\section*{Transmission of $N$ identical cells}

A stack of $N$ identical cells between identical leads transmits an electron of energy $E$ with probability
\begin{equation}
T_N=\frac{1}{1+\dfrac{R_1}{T_1}\,\dfrac{\sin^2(Nqd)}{\sin^2(qd)}},\qquad \cos(qd)=\tfrac12\operatorname{tr}M .
\label{eq:main}
\end{equation}
Here $M$ is the transfer matrix of one cell of length $d$, $q$ is the Bloch wave number, and $T_1$ and $R_1=1-T_1$ are the transmission and reflection probabilities of a single cell between the same leads. The derivation below also gives the number of unit resonances in a band and the decay in a gap. It ends with a model of a Si/SiGe electron Bragg reflector.

\section*{Premises and conventions}

\begin{itemize}
\item The motion is one-dimensional, coherent and elastic. One band with one effective mass $m$ describes all layers, and the electron has no momentum parallel to the layers.
\item The potential $U(x)$ is real, bounded and piecewise continuous. It vanishes in both leads, $x<0$ and $x>Nd$, and satisfies $U(x+d)=U(x)$ from each cell to the next inside the stack.
\item The energy is positive, and $k=\sqrt{2mE}/\hbar>0$ is the wave number in the leads. With the time factor $e^{-iEt/\hbar}$, the wave $e^{ikx}$ travels to the right.
\end{itemize}

The wave function obeys
\begin{equation}
\psi''=\frac{2m}{\hbar^2}\,(U-E)\,\psi ,
\label{eq:se}
\end{equation}
with $\psi$ and $\psi'$ continuous. At each cell boundary $x=nd$, define two amplitudes by
\begin{equation}
\psi(nd)=A_n+B_n,\qquad \psi'(nd)=ik\,(A_n-B_n).
\label{eq:amp}
\end{equation}
These equations can be solved for $A_n$ and $B_n$ whatever the potential is near the boundary. In a lead they are the amplitudes of the right-going and left-going waves.

\section*{The matrix of one cell}

Equation \eqref{eq:se} is linear and of second order, so the values at one end of a cell fix those at the other end linearly:
\begin{equation}
\begin{pmatrix}A_n\\B_n\end{pmatrix}=M\begin{pmatrix}A_{n+1}\\B_{n+1}\end{pmatrix}.
\label{eq:M}
\end{equation}
The cells are identical, so $M$ does not depend on $n$. Two properties fix its form.

\textbf{Conjugation.} Since $U$ and $E$ are real, $\psi^*$ is a solution whenever $\psi$ is. By \eqref{eq:amp}, passing from $\psi$ to $\psi^*$ replaces $(A_n,B_n)$ by $(B_n^*,A_n^*)$. Equation \eqref{eq:M} must hold for both solutions and for every choice of $(A_{n+1},B_{n+1})$. This requires $M_{22}=M_{11}^*$ and $M_{21}=M_{12}^*$.

\textbf{Unit determinant.} For two solutions $\psi$ and $\phi$ of \eqref{eq:se}, the Wronskian $\psi\phi'-\psi'\phi$ is constant in $x$. If their amplitudes at $nd$ are $(A,B)$ and $(C,D)$, equation \eqref{eq:amp} gives the Wronskian as $-2ik(AD-BC)$. The determinant of the two amplitude columns is therefore the same at both ends of the cell, and $\det M=1$.

Together these properties give
\begin{equation}
M=\begin{pmatrix}\alpha&\beta\\ \beta^*&\alpha^*\end{pmatrix},\qquad |\alpha|^2-|\beta|^2=1 .
\label{eq:form}
\end{equation}

For a wave of unit amplitude incident from the left on one cell, the amplitudes are $(1,r_1)$ at the left end and $(t_1,0)$ at the right end. Equation \eqref{eq:M} then yields $1=\alpha t_1$ and $r_1=\beta^*t_1$. The leads have equal wave numbers, so the current ratios are $T_1=|t_1|^2$ and $R_1=|r_1|^2$. Hence
\begin{equation}
T_1=\frac1{|\alpha|^2},\qquad R_1=\frac{|\beta|^2}{|\alpha|^2},\qquad \frac{R_1}{T_1}=|\beta|^2 ,
\label{eq:one}
\end{equation}
and \eqref{eq:form} gives $R_1+T_1=1$.

\section*{The $N$th power}

Applying \eqref{eq:M} $N$ times shows that the stack has the transfer matrix $M^N$. Let $c=\tfrac12\operatorname{tr}M=\operatorname{Re}\alpha$, which is real. The Cayley--Hamilton theorem for a $2\times2$ matrix of unit determinant reads
\begin{equation}
M^2=2c\,M-\mathbf 1 .
\label{eq:ch}
\end{equation}
Define $u_0=0$, $u_1=1$ and
\begin{equation}
u_{n+1}=2c\,u_n-u_{n-1}.
\label{eq:rec}
\end{equation}
Then
\begin{equation}
M^n=u_n M-u_{n-1}\mathbf 1\qquad(n\ge1).
\label{eq:power}
\end{equation}
This is true for $n=1$. If it is true for $n$, multiplication by $M$ and use of \eqref{eq:ch} give
\begin{equation}
M^{n+1}=u_n(2cM-\mathbf 1)-u_{n-1}M=u_{n+1}M-u_n\mathbf 1 ,
\end{equation}
which completes the induction. The recursion and its starting values identify $u_n$ as the Chebyshev polynomial of the second kind $U_{n-1}(c)$.

Write $c=\cos\theta$, where $\theta$ may be complex. For $\sin\theta\ne0$ the solution of \eqref{eq:rec} is
\begin{equation}
u_n=\frac{\sin n\theta}{\sin\theta},
\label{eq:u}
\end{equation}
because it has the required starting values and $\sin(n+1)\theta+\sin(n-1)\theta=2\cos\theta\,\sin n\theta$.

The angle is the Bloch phase. A solution with $\psi(x+d)=e^{iqd}\psi(x)$ has amplitudes that gain the factor $e^{iqd}$ per cell, so by \eqref{eq:M} they form an eigenvector of $M$ with eigenvalue $e^{-iqd}$. Since $\det M=1$, the other eigenvalue is $e^{iqd}$. Their sum is $\operatorname{tr}M=2\cos(qd)$, and therefore $\theta=qd$ may be chosen.

\section*{The transmission formula}

The arguments that led to \eqref{eq:form} and \eqref{eq:one} apply unchanged to the whole stack. Thus $1/T_N=|(M^N)_{11}|^2=1+|(M^N)_{21}|^2$. The unit matrix in \eqref{eq:power} has no off-diagonal element, so $(M^N)_{21}=u_N\beta^*$. Since $u_N$ is real,
\begin{equation}
\frac1{T_N}=1+|\beta|^2u_N^2=1+\frac{R_1}{T_1}\,u_N^2 .
\label{eq:TN}
\end{equation}
Inserting \eqref{eq:u} with $\theta=qd$ gives \eqref{eq:main}. At $c=\pm1$ the limit of \eqref{eq:u} is $u_N^2=N^2$, and \eqref{eq:TN} remains valid.

\section*{Gaps: exponential decay}

For $|c|>1$ write $|c|=\cosh\kappa d$ with $\kappa>0$. Then $\theta=i\kappa d$ or $\theta=\pi+i\kappa d$, and in both cases
\begin{equation}
T_N=\frac{1}{1+\dfrac{R_1}{T_1}\,\dfrac{\sinh^2(N\kappa d)}{\sinh^2(\kappa d)}} .
\label{eq:gap}
\end{equation}
From \eqref{eq:form},
\begin{equation}
\frac{R_1}{T_1}=|\alpha|^2-1=\sinh^2(\kappa d)+(\operatorname{Im}\alpha)^2\ge\sinh^2(\kappa d)>0 .
\label{eq:ineq}
\end{equation}
Two consequences follow. For large $N$, $\sinh^2(N\kappa d)$ approaches $\tfrac14e^{2N\kappa d}$, so that
\begin{equation}
T_N\to 4\,\frac{T_1}{R_1}\,\sinh^2(\kappa d)\;e^{-2N\kappa d}.
\label{eq:decay}
\end{equation}
For every $N$, \eqref{eq:gap} and \eqref{eq:ineq} give the bound
\begin{equation}
T_N\le\frac1{\cosh^2(N\kappa d)},
\label{eq:bound}
\end{equation}
with equality when $\operatorname{Im}\alpha=0$.

\section*{Bands: counting the unit resonances}

Here a band is a maximal energy interval with $|c|<1$, and $\theta=qd$ is taken between $0$ and $\pi$. By \eqref{eq:TN}, $T_N=1$ requires $u_N=0$ or $\beta=0$. The first condition means
\begin{equation}
qd=\frac{j\pi}{N},\qquad j=1,\dots,N-1 .
\label{eq:res}
\end{equation}
The values $j=0$ and $j=N$ are excluded because there $u_N^2=N^2$. To count energies rather than phases, it must be shown that $\theta$ is strictly monotonic in $E$ within a band.

Let $\psi$ be the Bloch solution with factor $e^{i\theta}$. The two eigenvalues of $M$ are distinct in a band, so $\psi$ can be chosen differentiable in $E$. Differentiating \eqref{eq:se} with respect to $E$ and combining the result with the equation for $\psi^*$ gives
\begin{equation}
\frac{d}{dx}\left(\psi^*\,\partial_E\psi'-\psi^{*\prime}\,\partial_E\psi\right)=-\frac{2m}{\hbar^2}|\psi|^2 .
\label{eq:diffE}
\end{equation}
Integrate over one cell. At the right end $\psi$ equals $e^{i\theta}$ times its value at the left end, and $\partial_E\psi$ contains the extra term $i(d\theta/dE)\,e^{i\theta}\psi(0)$. The derivative $\psi'$ behaves in the same way. All other terms cancel between the two ends, leaving
\begin{equation}
\frac{d\theta}{dE}\,\operatorname{Im}(\psi^*\psi')=\frac{m}{\hbar^2}\int_0^d|\psi|^2\,dx .
\label{eq:mono}
\end{equation}
The right side is positive, so $d\theta/dE$ does not vanish. The constant $\operatorname{Im}(\psi^*\psi')$ does not vanish either, since $\psi$ and $\psi^*$ have different Bloch factors and are linearly independent. Thus $\theta$ is strictly monotonic throughout the band.

Consider a band whose two ends lie at finite positive energies. At each end $|c|=1$, and monotonicity makes one end $c=1$ and the other $c=-1$. Each phase in \eqref{eq:res} therefore occurs at one energy, and the band contains $N-1$ resonances from $u_N=0$. An energy at which the single cell is reflectionless, $\beta=0$, gives $T_N=1$ as well. If its phase is not one of those in \eqref{eq:res}, it is an additional point of unit transmission.

\section*{The Si/SiGe cell}

Let the leads be Si. Each cell consists of a SiGe layer of width $b$ and potential $V>0$, followed by a Si layer of width $a$ and potential zero, so $d=a+b$. For $E>V$ the wave number in SiGe is $p=\sqrt{2m(E-V)}/\hbar$. Carrying $\psi$ and $\psi'$ from the right side of the SiGe layer to its left side gives
\begin{equation}
\begin{aligned}
\psi(0)&=\psi(b)\cos pb-\psi'(b)\,\frac{\sin pb}{p},\\
\psi'(0)&=\psi'(b)\cos pb+\psi(b)\,p\sin pb .
\end{aligned}
\end{equation}
Set the amplitudes at $x=b$ to $(1,0)$, so $\psi(b)=1$ and $\psi'(b)=ik$, and solve \eqref{eq:amp} at $x=0$. The Si layer contributes the factor $e^{-ika}$ to this column. With $\rho=k/p$,
\begin{equation}
\begin{aligned}
\alpha&=e^{-ika}\left[\cos pb-\tfrac i2\left(\rho+\rho^{-1}\right)\sin pb\right],\\
\beta^*&=-\tfrac i2\left(\rho-\rho^{-1}\right)e^{-ika}\sin pb .
\end{aligned}
\label{eq:ab}
\end{equation}
Consequently
\begin{equation}
\begin{aligned}
\cos(qd)&=\cos ka\cos pb-\tfrac12\left(\rho+\rho^{-1}\right)\sin ka\sin pb,\\
\frac{R_1}{T_1}&=\tfrac14\left(\rho-\rho^{-1}\right)^2\sin^2pb .
\end{aligned}
\label{eq:kp}
\end{equation}

\textbf{Quarter-wave design.} Choose the widths so that $ka=pb=\pi/2$ at a design energy $E_0>V$, and let $\rho_0$ be the value of $\rho$ there. Then $\alpha=-\tfrac12(\rho_0+\rho_0^{-1})$ is real and smaller than $-1$. The design energy lies in a gap with $\kappa d=\ln\rho_0$, and equality holds in \eqref{eq:bound}:
\begin{equation}
T_N(E_0)=\frac{4}{\left(\rho_0^{N}+\rho_0^{-N}\right)^2},\qquad \rho_0^2=\frac{E_0}{E_0-V}.
\label{eq:qw}
\end{equation}

\textbf{Band edges.} With $\epsilon=E/E_0$ and $v=V/E_0$, the phases are $ka=\tfrac\pi2\sqrt\epsilon$ and $pb=\tfrac\pi2\sqrt{(\epsilon-v)/(1-v)}$. Let $s_a,c_a$ be the sine and cosine of $ka/2$, and $s_b,c_b$ those of $pb/2$. Half-angle formulas turn \eqref{eq:kp} into
\begin{equation}
\begin{aligned}
1+c&=2\,(s_as_b-\rho\,c_ac_b)(s_as_b-\rho^{-1}c_ac_b),\\
1-c&=2\,(s_ac_b+\rho\,c_as_b)(s_ac_b+\rho^{-1}c_as_b).
\end{aligned}
\label{eq:edges}
\end{equation}
Let $E_r=V+4(E_0-V)$, where $pb=\pi$. For $V<E<E_r$ both phases are below $\pi$, so $c<1$. Within this interval, the gap around $E_0$ is the part with $\rho^{-1}<\tan(ka/2)\tan(pb/2)<\rho$, where the two factors of $1+c$ have opposite signs. Each limit is met at most once in the interval: the product of tangents rises while $\rho$ falls, and $\rho\tan(ka/2)\tan(pb/2)$ rises because $k\tan(ka/2)$ and $\tan(pb/2)/p$ both rise.

Above $E_r$, while $ka<\pi$ and $pb<2\pi$, both factors of $1+c$ are positive. The next band edge is the first zero of $1-c$, where $k\tan(ka/2)=-p\tan(pb/2)$. The left side rises and the right side falls, so this condition is met at most once in that range.

\section*{Numerical illustration}

Take a model reflector with $N=6$ cells, an assumed effective mass of 0.2 times the free-electron mass, an assumed barrier of 50 meV and a design energy of 80 meV. The quarter-wave widths are $a=$ 2.42 nm for Si and $b=$ 3.96 nm for SiGe.

At the design energy $\rho_0=$ 1.63. A single cell transmits with probability 0.793, and \eqref{eq:qw} gives 0.0111 for six cells. The asymptotic factor per added cell is $e^{-2\kappa d}=1-V/E_0=$ 0.375. The gap extends from 61.3 to 91.6 meV.

The band directly above the gap ends at 212 meV. Solving \eqref{eq:kp} for the phases \eqref{eq:res} gives its five resonances:

\begin{center}
\begin{tabular}{cc}
$qd$ & $E$ (meV)\\ \hline
$5\pi/6$ & 99.4\\
$4\pi/6$ & 116\\
$3\pi/6$ & 137\\
$2\pi/6$ & 160\\
$\pi/6$ & 187
\end{tabular}
\end{center}

The same band also contains $E_r=$ 170 meV, where $\sin pb=0$ and the single cell is reflectionless. This energy lies between the last two entries of the table. The model band therefore has six energies of unit transmission: five from interference among the cells and one from the cell itself.

Solving \eqref{eq:kp} for the phases \eqref{eq:res} means finding the energies at which $\cos(qd)$ takes the values $\cos(j\pi/6)$, as plotted here for the quarter-wave cell with $V=$ 50 meV and $E_0=$ 80 meV. The curve dips below $-1$ in the gap around $E_0$ and then rises through the band to $1$, meeting each of the five phases once. The reflectionless energy $E_r$ lies on the same rise, between the last two of these resonances.

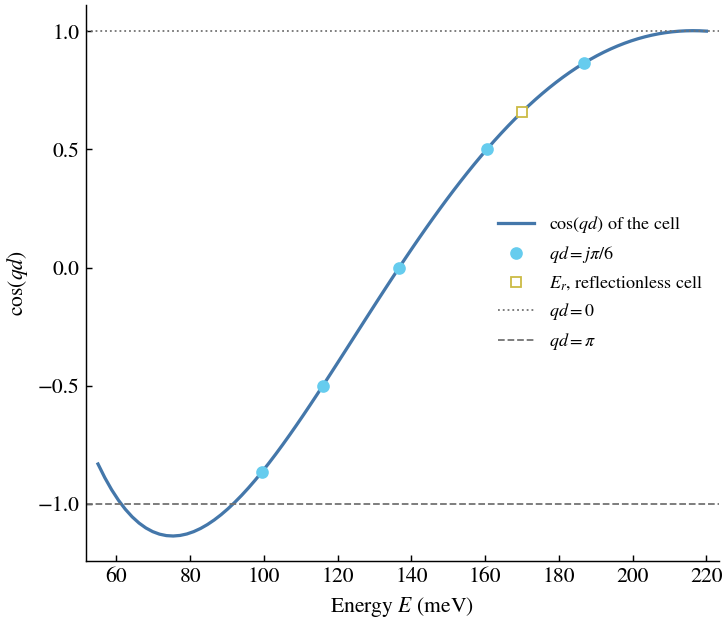

